# Conductivity gain of epoxy filled with randomly oriented boron nitride platelets

## Problem

A bond layer between a chip and a heat spreader consists of epoxy filled with platelets of hexagonal boron nitride. Represent it by a model composite of identical oblate spheroids in an isotropic matrix. The conductivities and platelet dimensions below are assumed round values, so all numerical results belong to the model.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Matrix conductivity | $k_m$ | 0.2 W/(m K) | assumed |
| Platelet conductivity in its plane | $k_1=k_2$ | 300 W/(m K) | assumed |
| Platelet conductivity along its short axis | $k_3$ | 3 W/(m K) | assumed |
| Platelet diameter | $2a$ | 10 µm | assumed |
| Platelet thickness at the centre | $2c$ | 0.5 µm | assumed |
| Filler volume fraction | $f$ | 0.005 | given |
| Layer thickness | $d$ | 200 µm | given |
| Heat flux through the layer | $q_0$ | 2 W/cm² | given |

Use the following premises.

1. Conduction is steady and without sources. It obeys Fourier's law $\mathbf q=-\mathsf K\nabla T$, with conductivities independent of temperature.
2. The principal axes of a particle's conductivity tensor coincide with its geometric axes.
3. Temperature and normal heat flux are continuous at the particle surface, so there is no interfacial resistance.
4. The particles do not touch and are spread uniformly. The calculation is to first order in $f$: each particle responds as if it were alone in an unbounded matrix that carries the mean temperature gradient.
5. The layer is treated as a homogeneous medium with the effective conductivity of the composite.

**(a)** Find the temperature gradient inside a single ellipsoid placed in a gradient that is uniform far away.

**(b)** Show that the three depolarisation factors sum to 1, and evaluate them for an oblate spheroid.

**(c)** Derive the effective conductivity $k_{\mathrm{eff}}$ for randomly oriented particles.

**(d)** Evaluate $k_{\mathrm{eff}}$ and the temperature drop across the layer. Compare with the unfilled matrix, with spheres of the same filler, and with aligned platelets.

**(e)** At fixed $f$, which raises $k_{\mathrm{eff}}$ more: doubling the in-plane conductivity of the platelets, or halving their thickness?

## Solution

### (a) One ellipsoid in a uniform gradient

Take Cartesian coordinates $x_1,x_2,x_3$ along the axes of an ellipsoid with semi-axes $a_1,a_2,a_3$ and principal conductivities $k_1,k_2,k_3$. Measure $T$ from its value at the centre. Far away, $\nabla T$ tends to the constant vector $\mathbf G$. In the matrix $T$ satisfies Laplace's equation, and in the particle it satisfies $\sum_i k_i\,\partial_i^2T=0$.

For a point outside the particle, define $\xi\ge 0$ by

$$\sum_{i=1}^{3}\frac{x_i^2}{a_i^2+\xi}=1 .$$

The particle surface is $\xi=0$, and $\xi/r^2\to1$ at large distance $r$. Introduce the abbreviations

$$S=\sum_i\frac{x_i^2}{(a_i^2+\xi)^2},\qquad R(\xi)=\sqrt{(a_1^2+\xi)(a_2^2+\xi)(a_3^2+\xi)} .$$

Implicit differentiation of the definition of $\xi$ gives

$$\partial_i\xi=\frac{2x_i}{(a_i^2+\xi)S},\qquad |\nabla\xi|^2=\frac4S .$$

On differentiating again and summing over $i$, the terms containing $\sum_i x_i^2/(a_i^2+\xi)^3$ cancel, which leaves

$$\nabla^2\xi=\frac2S\sum_i\frac1{a_i^2+\xi}=\frac4S\,\frac{R'}{R}.$$

A prime denotes the derivative with respect to the argument. Seek the disturbance caused by the component $G_j$ in the form $x_jF_j(\xi)$. By the relations above,

$$\nabla^2\left(x_jF_j\right)=\frac{4x_j}{S}\left[F_j''+\left(\frac{R'}{R}+\frac1{a_j^2+\xi}\right)F_j'\right].$$

The bracket vanishes when $F_j'$ is proportional to $1/[(a_j^2+\xi)R]$. Choose the solution that vanishes at infinity, normalised as

$$F_j(\xi)=\frac{a_1a_2a_3}{2}\int_\xi^\infty\frac{ds}{(a_j^2+s)R(s)},\qquad L_j\equiv F_j(0). \tag{1}$$

The positive pure numbers $L_j$ are the depolarisation factors. At large distance $F_j$ falls as $r^{-3}$, so the disturbance $x_jF_j$ dies out. The trial fields

$$T_{\mathrm{out}}=\sum_j x_j\left[G_j+C_jF_j(\xi)\right],\qquad T_{\mathrm{in}}=\sum_j g_jx_j$$

therefore satisfy both differential equations and the condition at infinity. The constants $C_j$ and $g_j$, both in K/m, follow from premise 3.

On the surface, the outward unit normal has components $n_j=x_j/(a_j^2\sqrt S)$, and $\mathbf n\cdot\nabla\xi=2/\sqrt S$. Equation (1) gives $F_j'(0)=-1/(2a_j^2)$. Hence

$$\mathbf n\cdot\nabla\left(x_jF_j\right)=n_jL_j-\frac{x_j}{a_j^2\sqrt S}=n_j\,(L_j-1).$$

Continuity of temperature and of normal flux then require, for each axis,

$$g_j=G_j+C_jL_j,\qquad k_jg_j=k_m\left[G_j+C_j(L_j-1)\right].$$

Inserting the first condition in the second gives $k_jg_j=k_m(g_j-C_j)$, or $C_j=-(k_j-k_m)g_j/k_m$. The first condition now yields

$$\boxed{g_j=\frac{k_m}{k_m+L_j(k_j-k_m)}\,G_j} \tag{2}$$

The gradient inside the particle is uniform. Along an axis with $k_j>k_m$ it is smaller in magnitude than the applied component, and the reduction grows with $L_j$.

### (b) Depolarisation factors

Add the three integrals (1) at $\xi=0$ and use $\sum_j(a_j^2+s)^{-1}=2R'/R$:

$$L_1+L_2+L_3=a_1a_2a_3\int_0^\infty\frac{R'(s)}{R(s)^2}\,ds=\frac{a_1a_2a_3}{R(0)}=1. \tag{3}$$

For a sphere the three factors are equal, so each is $1/3$.

For the platelet set $a_1=a_2=a$ and $a_3=c<a$. Define the aspect ratio $p=c/a$ and the eccentricity $\varepsilon=\sqrt{1-p^2}$. The substitution $u=\sqrt{c^2+s}/a$ turns $L_3$ into

$$L_3=p\int_p^\infty\frac{du}{u^2(u^2+\varepsilon^2)}=\frac{p}{\varepsilon^2}\int_p^\infty\left(\frac1{u^2}-\frac1{u^2+\varepsilon^2}\right)du .$$

Since $\pi/2-\arctan(p/\varepsilon)=\arccos p$, the integral and the sum rule (3) give

$$\boxed{L_3=\frac1{\varepsilon^2}\left(1-\frac p\varepsilon\arccos p\right),\qquad L_1=L_2=\frac{1-L_3}{2}} \tag{4}$$

Expanding for a thin platelet,

$$L_3=1-\frac{\pi p}{2}+O(p^2),\qquad L_1=\frac{\pi p}{4}+O(p^2). \tag{5}$$

With the data, $p$ = (0.5 µm)/(10 µm) = 0.0500, $\varepsilon$ = 0.99875 and $\arccos p$ = 1.5208 rad. Equation (4) gives

$$L_3=0.9262,\qquad L_1=L_2=0.03691.$$

### (c) Average over the composite

Let $\langle\cdot\rangle$ denote the average over a volume containing many particles. Set $\mathbf G=\langle\nabla T\rangle$ and define the effective conductivity tensor by $\langle\mathbf q\rangle=-\mathsf K_{\mathrm{eff}}\mathbf G$.

Write the local conductivity as $k_m\mathsf I$, with $\mathsf I$ the unit tensor, plus an excess. The excess is zero in the matrix and equals $\mathsf K_p-k_m\mathsf I$ in a particle of conductivity tensor $\mathsf K_p$. Averaging Fourier's law gives

$$\langle\mathbf q\rangle=-k_m\mathbf G-f\left\langle(\mathsf K_p-k_m\mathsf I)\nabla T\right\rangle_p , \tag{6}$$

where $\langle\cdot\rangle_p$ is the average over the particles.

The last term already carries a factor $f$. By premise 4, the gradient in it is that of an isolated particle, equation (2). For a particle whose axes point along the unit vectors $\mathbf e_i$, the applied components are $G_i=\mathbf e_i\cdot\mathbf G$, so

$$(\mathsf K_p-k_m\mathsf I)\nabla T=k_m\sum_i\beta_i\,\mathbf e_i\,(\mathbf e_i\cdot\mathbf G),\qquad \beta_i=\frac{k_i-k_m}{k_m+L_i(k_i-k_m)} .$$

Each $\beta_i$ is a ratio of conductivities and hence a pure number. Substitution in (6) gives, for any distribution of orientations,

$$\mathsf K_{\mathrm{eff}}=k_m\left[\mathsf I+f\sum_i\beta_i\left\langle\mathbf e_i\mathbf e_i^{\mathsf T}\right\rangle_p\right]. \tag{7}$$

For random orientation each $\mathbf e_i$ is distributed uniformly over the unit sphere. The tensor $\langle\mathbf e_i\mathbf e_i^{\mathsf T}\rangle_p$ is then invariant under rotation and so is a multiple of $\mathsf I$. Its trace is 1, which makes it $\mathsf I/3$. The composite is isotropic, and under premises 1 to 4

$$\boxed{\frac{k_{\mathrm{eff}}}{k_m}=1+\frac f3\sum_{i=1}^3\frac{k_i-k_m}{k_m+L_i(k_i-k_m)}} \tag{8}$$

Define the relative gain as $\gamma=k_{\mathrm{eff}}/k_m-1$. For spheroids with $k_1=k_2$ it is $\gamma=f(2\beta_1+\beta_3)/3$.

**Check with spheres.** For isotropic spheres of conductivity $k_p$, setting $L_i=1/3$ in (8) gives Maxwell's dilute result, $\gamma=3f(k_p-k_m)/(k_p+2k_m)$.

**Check with a laminate.** For aligned platelets with $p\to0$, equation (5) gives $L_1\to0$ and $L_3\to1$. Equation (7) then gives $(1-f)k_m+fk_1$ in the plane, which is the rule for layers in parallel. Across the plane it gives $k_m[1+f(1-k_m/k_3)]$, which is the first-order expansion of the series rule $[(1-f)/k_m+f/k_3]^{-1}$.

### (d) Numerical values

The conductivity excesses are $k_1-k_m$ = 299.8 W/(m K) and $k_3-k_m$ = 2.80 W/(m K). With the depolarisation factors of part (b),

$$\beta_1=\frac{299.8\ \mathrm{W/(m\,K)}}{(0.2+11.07)\ \mathrm{W/(m\,K)}}=26.61,$$

$$\beta_3=\frac{2.80\ \mathrm{W/(m\,K)}}{(0.2+2.593)\ \mathrm{W/(m\,K)}}=1.002.$$

The gain is

$$\gamma=\frac{0.005}{3}\left(2\times26.61+1.002\right)=0.0904,$$

and the two in-plane axes supply 98.2 % of it. The effective conductivity is

$$\boxed{k_{\mathrm{eff}}=0.2\ \mathrm{W/(m\,K)}\times1.090=0.218\ \mathrm{W/(m\,K)}}$$

By premise 5 the temperature falls linearly through the layer, and the drop is

$$\Delta T=\frac{q_0d}{k_{\mathrm{eff}}}=\frac{(20000\ \mathrm{W/m^2})(2.00 × 10⁻⁴\ \mathrm m)}{0.2181\ \mathrm{W/(m\,K)}}=18.3\ \mathrm K .$$

For randomly oriented spheres with the same principal conductivities, $L_i=1/3$ gives $\beta_1$ = 2.99 and $\beta_3$ = 2.47, to be used in (8).

For aligned platelets use (7). If they lie flat, with their short axes along the layer normal, the gain in the direction of heat flow is $f\beta_3$. If they stand on edge, with their short axes perpendicular to the normal, it is $f\beta_1$. In both cases the normal is a principal direction of $\mathsf K_{\mathrm{eff}}$, so $\Delta T$ is $q_0d$ divided by the conductivity along the normal.

| Filling | Gain along the normal (%) | Conductivity along the normal (W/(m K)) | $\Delta T$ (K) |
|---|---|---|---|
| None | 0 | 0.2000 | 20.00 |
| Platelets lying flat | 0.501 | 0.2010 | 19.90 |
| Spheres, random orientation | 1.41 | 0.2028 | 19.72 |
| Platelets, random orientation | 9.04 | 0.2181 | 18.34 |
| Platelets on edge | 13.3 | 0.2266 | 17.65 |

Randomly oriented platelets lower the temperature drop by 1.66 K relative to the unfilled layer. Their gain is 6.41 times that of the same volume of spheres. Platelets lying flat give a smaller gain than the spheres, because the large coefficient $\beta_1$ then makes no contribution along the normal.

### (e) Conductivity against shape

For $k_i>k_m$, the reciprocal of $\beta_i$ is the sum of two positive terms, one set by shape and one by the conductivity contrast:

$$\frac1{\beta_i}=L_i+\frac{k_m}{k_i-k_m}. \tag{9}$$

In the plane of the platelet the shape term is $L_1$ = 0.0369 and the contrast term is 6.67 × 10⁻⁴. The shape term is the larger by a factor of 55.3. Correspondingly, equation (2) shows that the in-plane gradient inside a platelet is reduced to 1.78 % of the applied component. A rise in $k_1$ lowers this gradient further, which offsets most of the rise in the product $(k_1-k_m)g_1$.

Equation (9) implies $\beta_i<1/L_i$. At the given shape and volume fraction, the first-order gain is therefore bounded for any filler conductivities by

$$\gamma_{\max}=\frac f3\left(\frac2{L_1}+\frac1{L_3}\right)=0.0921.$$

The model platelets already reach 98.1 % of this bound.

**Doubling the in-plane conductivity.** With $k_1$ = 600 W/(m K) and the same depolarisation factors, $\beta_1$ = 26.85 and $\beta_3$ is unchanged. Then $\gamma$ = 0.0912 and $k_{\mathrm{eff}}$ = 0.2182 W/(m K). The gain is multiplied by 1.009.

**Halving the thickness.** With $p$ = 0.0250, equation (4) gives $L_1$ = 0.01903 and $L_3$ = 0.9619, so that $\beta_1$ = 50.77 and $\beta_3$ = 0.9677. Then $\gamma$ = 0.171 and $k_{\mathrm{eff}}$ = 0.2342 W/(m K). The gain is multiplied by 1.89. It nearly doubles because the dominant term $L_1$ in (9) is proportional to $p$ at leading order, by (5).

**Halving the thickness raises $k_{\mathrm{eff}}$ more.** The resulting gain exceeds the bound $\gamma_{\max}$ of the original shape. The temperature drop across the model layer becomes 17.08 K, against 18.33 K with the doubled in-plane conductivity.

The plot below shows the gain from (8) against $k_1$ for randomly oriented platelets with $p$ = 0.0500 and $p$ = 0.0250 and for spheres, at fixed $f$ = 0.005, $k_m$ = 0.2 W/(m K) and $k_3$ = 3 W/(m K). Each curve levels off once the contrast term in (9) falls well below the shape term $L_1$. At the assumed $k_1$ = 300 W/(m K) the original platelets are already close to $\gamma_{\max}$, so a higher conductivity adds little, whereas halving the thickness nearly doubles the height of the plateau.

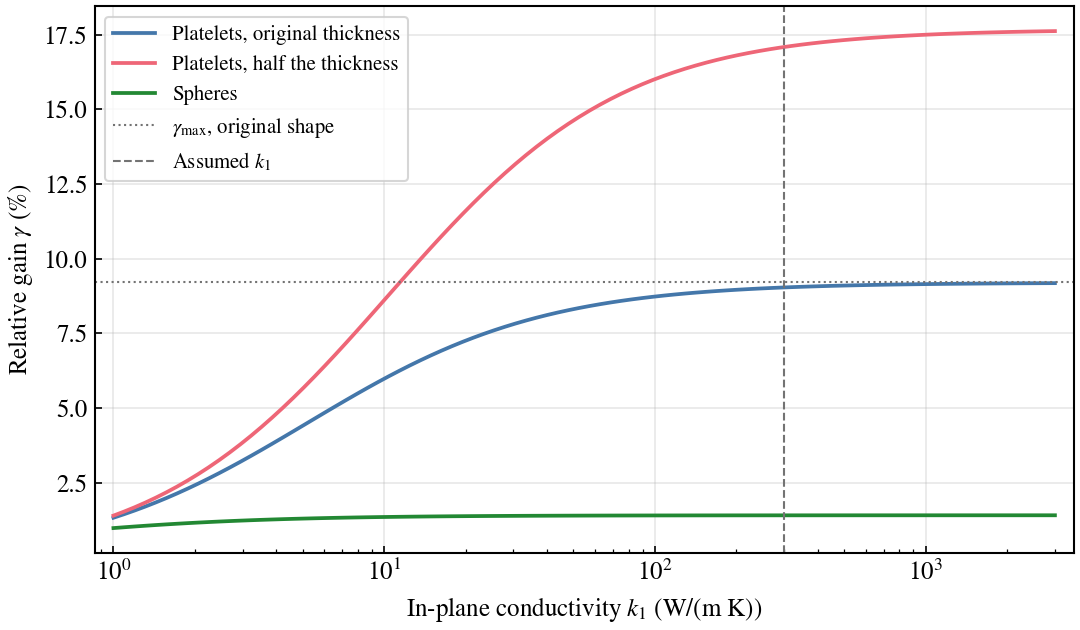

